# Appendix: Apparent activation energy across the kinetic–transport crossover

## A.1 Premises and conventions

A planar InAs layer grows from trimethylindium (TMIn) and tertiarybutylarsine (TBAs) in a carrier gas. The growth surface lies at $z=0$ and the gas fills $z>0$. Concentrations are number densities, fluxes are counted positive toward the surface, and $k_B$ is the Boltzmann constant. The model consists of five premises.

1. **Gas film.** A stagnant film of thickness $\delta$ covers the surface. It has the uniform temperature $T$ of the wafer and a fixed total pressure $p$, and $\delta$ does not depend on $T$. At $z=\delta$ the TMIn concentration is held at the inlet value $C_0$, understood as the number density of the feed gas at the temperature $T$.
2. **Transport.** TMIn is dilute and crosses the film by steady Fickian diffusion, with a coefficient $D$ that does not depend on concentration. There is no convection and no reaction inside the film.
3. **Surface step.** Adsorption, loss of the methyl groups and incorporation at step edges are treated as one irreversible first-order step. It consumes TMIn at the rate $k_sC_s$ per unit area, where $C_s$ is the gas concentration at $z=0$. TBAs is in excess, and $k_s$ is taken to be independent of its supply.
4. **Solid.** Each TMIn molecule consumed adds one indium atom to the crystal, whose density of indium sites $n$ is constant.
5. **Temperature laws.** The coefficient $k_s$ follows an Arrhenius law with a constant positive energy, and $D$ is proportional to $T^m$ with a constant $m>0$.

Sections A.2 and A.3 use premises 1–4 and hold for any positive, differentiable $k_s(T)$ and $D(T)$. Premise 5 enters from Section A.4 onward.

With $\beta=1/(k_BT)$, the *local Arrhenius energy* of a positive quantity $X(T)$ is defined as

$$
E[X]=-\frac{d\ln X}{d\beta}=k_BT^2\,\frac{d\ln X}{dT}. \tag{A1}
$$

The second form follows from $d\beta/dT=-1/(k_BT^2)$. The energy $E[X]$ is the negative slope of the Arrhenius plot, $\ln X$ against $\beta$, and is counted per particle. A constant factor in $X$, including its unit, drops out of the derivative. Because the logarithm of a product is a sum, the energies of the factors of a product add.

## A.2 The steady growth rate

By premise 2 the concentration in the film obeys $D\,d^2C/dz^2=0$. The solution with $C(0)=C_s$ and $C(\delta)=C_0$ is linear:

$$
C(z)=C_s+(C_0-C_s)\frac{z}{\delta}.
$$

Fick's law then gives the flux toward the surface,

$$
J=D\frac{dC}{dz}=h\,(C_0-C_s),\qquad h=\frac{D}{\delta}, \tag{A2}
$$

where the mass-transfer coefficient $h$, like $k_s$, has the dimension of a velocity. In the steady state the flux that arrives equals the flux consumed, so $h(C_0-C_s)=k_sC_s$. Solving for the surface concentration gives

$$
C_s=\frac{h}{k_s+h}\,C_0. \tag{A3}
$$

By premise 4 the thickness grows at the rate $G=J/n=k_sC_s/n$. Inserting (A3),

$$
G=\frac{C_0}{n}\,\frac{k_sh}{k_s+h}=\frac{C_0}{n}\,\frac{1}{R_s+R_h},\qquad R_s=\frac1{k_s},\quad R_h=\frac1h. \tag{A4}
$$

The surface resistance $R_s$ and the transport resistance $R_h$ therefore add. In terms of the Damköhler number $\mathrm{Da}=k_s/h$, their shares of the total resistance are

$$
\begin{aligned}
w_s&=\frac{R_s}{R_s+R_h}=\frac{h}{k_s+h}=\frac{1}{1+\mathrm{Da}},\\
w_h&=\frac{R_h}{R_s+R_h}=\frac{k_s}{k_s+h}=\frac{\mathrm{Da}}{1+\mathrm{Da}}.
\end{aligned} \tag{A5}
$$

Both shares are positive and $w_s+w_h=1$. For $\mathrm{Da}\ll1$ the rate tends to the kinetic limit $G_s=k_sC_0/n$, and for $\mathrm{Da}\gg1$ it tends to the transport limit $G_h=hC_0/n$. Comparison of (A5) with (A3) and (A4) shows that

$$
w_s=\frac{C_s}{C_0},\qquad w_h=\frac{G}{G_h}. \tag{A6}
$$

The surface share is thus the fraction of the inlet concentration that remains at the surface, and the transport share is the fraction of the transport limit that the growth rate attains.

## A.3 The weighting rule

Define the apparent activation energy $E_{\rm app}=E[G]$ at fixed $C_0$, and the energies of the two steps $E_s=E[k_s]$ and $E_h=E[h]$. The logarithm of (A4) is

$$
\ln G=\ln\frac{C_0}{n}-\ln(R_s+R_h).
$$

The first term is constant, so definition (A1) gives

$$
E_{\rm app}=\frac{1}{R_s+R_h}\left(\frac{dR_s}{d\beta}+\frac{dR_h}{d\beta}\right). \tag{A7}
$$

Since $\ln R_s=-\ln k_s$, the same definition gives $d\ln R_s/d\beta=E_s$, that is, $dR_s/d\beta=E_sR_s$. In the same way $dR_h/d\beta=E_hR_h$. Substituting these into (A7) and using (A5) yields the result

$$
\boxed{\;E_{\rm app}=w_sE_s+w_hE_h=\frac{h\,E_s+k_s\,E_h}{k_s+h}\;} \tag{A8}
$$

Each step's energy is weighted by its share of the total resistance. The coefficient that multiplies $E_s$ in the numerator is $h$, because the surface share grows as transport becomes faster. The derivation did not require $E_s$ or $E_h$ to be constant, so (A8) holds with their local values at each temperature.

With $\Delta E=E_s-E_h$, equation (A8) can be rearranged as

$$
E_{\rm app}=E_s-w_h\,\Delta E=E_h+w_s\,\Delta E. \tag{A9}
$$

Because the shares lie between zero and one, $E_{\rm app}$ lies between $E_h$ and $E_s$. It tends to $E_s$ in the kinetic limit and to $E_h$ in the transport limit. The *crossover* is defined by $\mathrm{Da}=1$. There the shares are equal, the growth rate is half of either limiting rate, and $E_{\rm app}=(E_s+E_h)/2$.

Equal resistances do not imply equal contributions to the slope. For positive step energies the ratio of the two terms in (A8) is

$$
\frac{w_sE_s}{w_hE_h}=\frac{E_s}{\mathrm{Da}\,E_h}. \tag{A10}
$$

If $E_s>E_h$, the surface step supplies the larger term up to $\mathrm{Da}=E_s/E_h$, which lies on the transport side of the crossover.

## A.4 Step energies and the feed condition

Let $k_0$, $D_0$ and $h_0=D_0/\delta$ be the values at a reference temperature $T_0$, and let $\beta_0=1/(k_BT_0)$. Premise 5 then reads

$$
k_s=k_0\,e^{-E_s(\beta-\beta_0)},\qquad h=h_0\left(\frac{T}{T_0}\right)^m=h_0\left(\frac{\beta_0}{\beta}\right)^m. \tag{A11}
$$

Applied to the first law, (A1) returns the constant $E_s$. Applied to the second, it gives

$$
E_h=\frac{m}{\beta}=m\,k_BT. \tag{A12}
$$

The transport energy is therefore the Arrhenius slope of a power law and rises in proportion to $T$. The film thickness does not appear in it: $\delta$ acts on $E_{\rm app}$ through the shares.

A different feed condition holds the TMIn mole fraction $x$ fixed instead of $C_0$. For an ideal gas at the fixed pressure $p$, the concentration is then $C_0=xp/(k_BT)=xp\beta$, whose local energy is $E[C_0]=-1/\beta=-k_BT$. The shares (A5) do not contain $C_0$, and $C_0$ enters (A4) as a factor, so its energy adds to (A8):

$$
E_{\rm app}^{(x)}=w_sE_s+w_hE_h-k_BT. \tag{A13}
$$

At fixed mole fraction the kinetic limit of the slope is $E_s-k_BT$ and the transport limit is $(m-1)k_BT$. Below, $E_{\rm app}$ without a superscript refers to fixed $C_0$.

## A.5 Position, width and shape of the crossover

**Position.** From $\ln\mathrm{Da}=\ln k_s-\ln h$ and (A1),

$$
\frac{d\ln\mathrm{Da}}{d\beta}=-\Delta E. \tag{A14}
$$

We restrict the temperature to $T<E_s/(mk_B)$, where $\Delta E>0$. In this range $\mathrm{Da}$ rises monotonically with $T$, so heating shifts the resistance from the surface to the gas film.

To find the temperature at which $\mathrm{Da}$ takes a prescribed value, introduce $u=E_s/(mk_BT)$, which exceeds one in this range. Let $u_0$ be its value at $T_0$, and let $\mathrm{Da}_0=k_0/h_0$. The ratio of the two laws (A11) is

$$
\mathrm{Da}=\mathrm{Da}_0\left(\frac{u}{u_0}\right)^m e^{-m(u-u_0)}.
$$

Taking the logarithm and dividing by $m$ gives

$$
u-\ln u=u_0-\ln u_0+\frac1m\ln\frac{\mathrm{Da}_0}{\mathrm{Da}},\qquad T=\frac{E_s}{mk_Bu}. \tag{A15}
$$

For $u>1$ the left side increases monotonically from one to infinity. There is thus a single root with $u>1$ whenever the right side exceeds one. Setting $\mathrm{Da}=1$ gives the crossover temperature $T_\times$.

**Width.** Define the crossover interval as that in which $w_s$ falls from $9/10$ to $1/10$. By (A5) its ends $T_-$ and $T_+$ are the solutions of (A15) for $\mathrm{Da}=1/9$ and $\mathrm{Da}=9$. Across it $\ln\mathrm{Da}$ changes by $2\ln9$, so integration of (A14) with (A12) gives

$$
2\ln9=\int_{\beta_+}^{\beta_-}\Delta E\,d\beta=E_s(\beta_--\beta_+)-m\ln\frac{T_+}{T_-}, \tag{A16}
$$

where $\beta_\pm=1/(k_BT_\pm)$. An explicit estimate follows by replacing $\Delta E$ in the integral by its value at $T_\times$, and replacing $T_+T_-$ by $T_\times^2$ in $\beta_--\beta_+=(T_+-T_-)/(k_BT_+T_-)$:

$$
T_+-T_-\approx\frac{2\ln9\;k_BT_\times^2}{E_s-mk_BT_\times}. \tag{A17}
$$

**Shape.** Differentiating (A5) gives $dw_s/d\ln\mathrm{Da}=-w_sw_h$. With (A14), the chain rule then gives $dw_s/d\beta=w_sw_h\Delta E$, and $dw_h/d\beta$ is its negative. From (A12), $dE_h/d\beta=-m(k_BT)^2$, while $E_s$ is constant. The derivative of (A8) is therefore

$$
\frac{dE_{\rm app}}{d\beta}=-\frac{d^2\ln G}{d\beta^2}=w_h\left[w_s\,\Delta E^2-m\,(k_BT)^2\right]. \tag{A18}
$$

The first term comes from the transfer of resistance between the steps, and the second from the temperature dependence of $E_h$. Wherever the bracket is positive, the Arrhenius plot is concave and $E_{\rm app}$ falls on heating.

## A.6 Two-point slopes and recovery of the surface energy

Growth rates at two temperatures $T_a<T_b$ define a two-point slope $\bar E$. Integrating $d\ln G/d\beta=-E_{\rm app}$ between them gives

$$
\bar E\equiv\frac{\ln[G(T_b)/G(T_a)]}{\beta_a-\beta_b}=\frac{1}{\beta_a-\beta_b}\int_{\beta_b}^{\beta_a}E_{\rm app}\,d\beta. \tag{A19}
$$

The two-point slope is the mean of the local energy over $\beta$. For $\Delta E>0$, equation (A9) puts $E_{\rm app}$ below $E_s$ throughout the interval, so $\bar E<E_s$.

The surface energy can be recovered from the local slope if the transport limit $G_h$ and its energy $E_h$ are known. Solving (A8) for $E_s$ and inserting $w_h=G/G_h$ from (A6) gives

$$
E_s=\frac{E_{\rm app}-(G/G_h)\,E_h}{1-G/G_h}. \tag{A20}
$$

At fixed $G/G_h$ and $E_h$, an error in $E_{\rm app}$ passes into $E_s$ multiplied by $1/w_s=1+\mathrm{Da}$.

## A.7 Numerical illustration: a model of InAs growth

All parameters of this illustration are assumed round values, so the results belong to the model and are not measured properties of InAs or its precursors.

- The reference temperature $T_0$ is 700 K and the total pressure is 10000 Pa.
- The surface step has $k_0$ = 5 cm/s and $E_s$ = 1.5 eV.
- The film has $\delta$ = 1 cm, $D_0$ = 10 cm²/s and $m$ = 1.75.
- The TMIn concentration is $C_0$ = 5 × 10¹³ cm⁻³, and the indium site density is $n$ = 1.8 × 10²² cm⁻³.

These values give $h_0$ = 10 cm/s and $\mathrm{Da}_0$ = 0.500, with a TMIn mole fraction of 4.8 × 10⁻⁵ at $T_0$. The table follows from (A4), (A5), (A8) and (A11)–(A13). The growth rates are those at fixed $C_0$; the last column is the slope that results when the mole fraction is held fixed instead.

| $T$ (K) | $\mathrm{Da}$ | $w_s$ | $G$ (nm/s) | $E_h$ (eV) | $E_{\rm app}$ (eV) | $E_{\rm app}^{(x)}$ (eV) |
|---|---|---|---|---|---|---|
| 600 | 0.0104 | 0.990 | 0.00218 | 0.090 | 1.486 | 1.434 |
| 650 | 0.0841 | 0.922 | 0.0189 | 0.098 | 1.391 | 1.335 |
| 700 | 0.500 | 0.667 | 0.0926 | 0.106 | 1.035 | 0.975 |
| 750 | 2.33 | 0.301 | 0.219 | 0.113 | 0.530 | 0.466 |
| 800 | 8.86 | 0.101 | 0.315 | 0.121 | 0.261 | 0.192 |
| 900 | 80.9 | 0.012 | 0.426 | 0.136 | 0.152 | 0.075 |

The bracket in (A18) is positive at 900 K. On cooling, $w_s$ and $\Delta E$ both increase while $m(k_BT)^2$ decreases, so the bracket is positive over the whole tabulated range. The Arrhenius plot is concave there, and $E_{\rm app}$ falls monotonically from 1.49 eV to 0.152 eV although $E_s$ is constant.

Equation (A15) places the crossover at $T_\times$ = 722 K, where $E_{\rm app}$ = 0.804 eV. The crossover interval runs from $T_-$ = 657.3 K to $T_+$ = 800.6 K, a width of 143 K. The estimate (A17) gives 142 K, within 2 percent of this width. At $T_+$ the surface step holds one tenth of the resistance, yet by (A10) its term in $E_{\rm app}$ is still the larger one, 1.38 times the transport term.

How does the apparent activation energy pass from the kinetic to the transport limit as the wafer is heated? Plotted against $T$ for the parameters listed above, $E_{\rm app}$ starts at the surface energy $E_s$ = 1.5 eV, equals the mean of the two step energies at $T_\times$ and approaches the slowly rising $E_h$, with most of the fall lying between $T_-$ and $T_+$. The curve for fixed mole fraction runs lower by $k_BT$ and therefore drops below $E_h$ at the hot end.

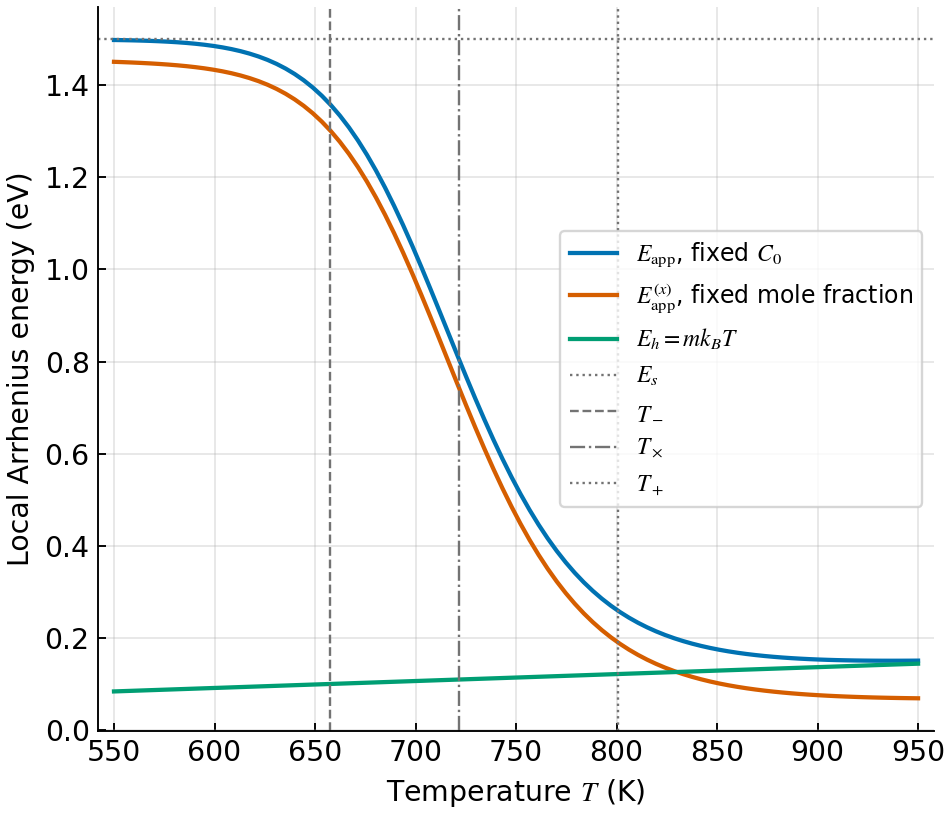

The growth rates at 650 K and 750 K, which lie on opposite sides of the crossover, give by (A19) a two-point slope of 1.03 eV. This is 31 percent below the surface energy. At 750 K the local slope is 0.530 eV, the transport energy is 0.113 eV, and the rate has reached the fraction $G/G_h$ = 0.699 of its transport limit. Equation (A20) converts these three values back into $E_s$ = 1.50 eV, with any error in the local slope magnified by a factor of 3.33.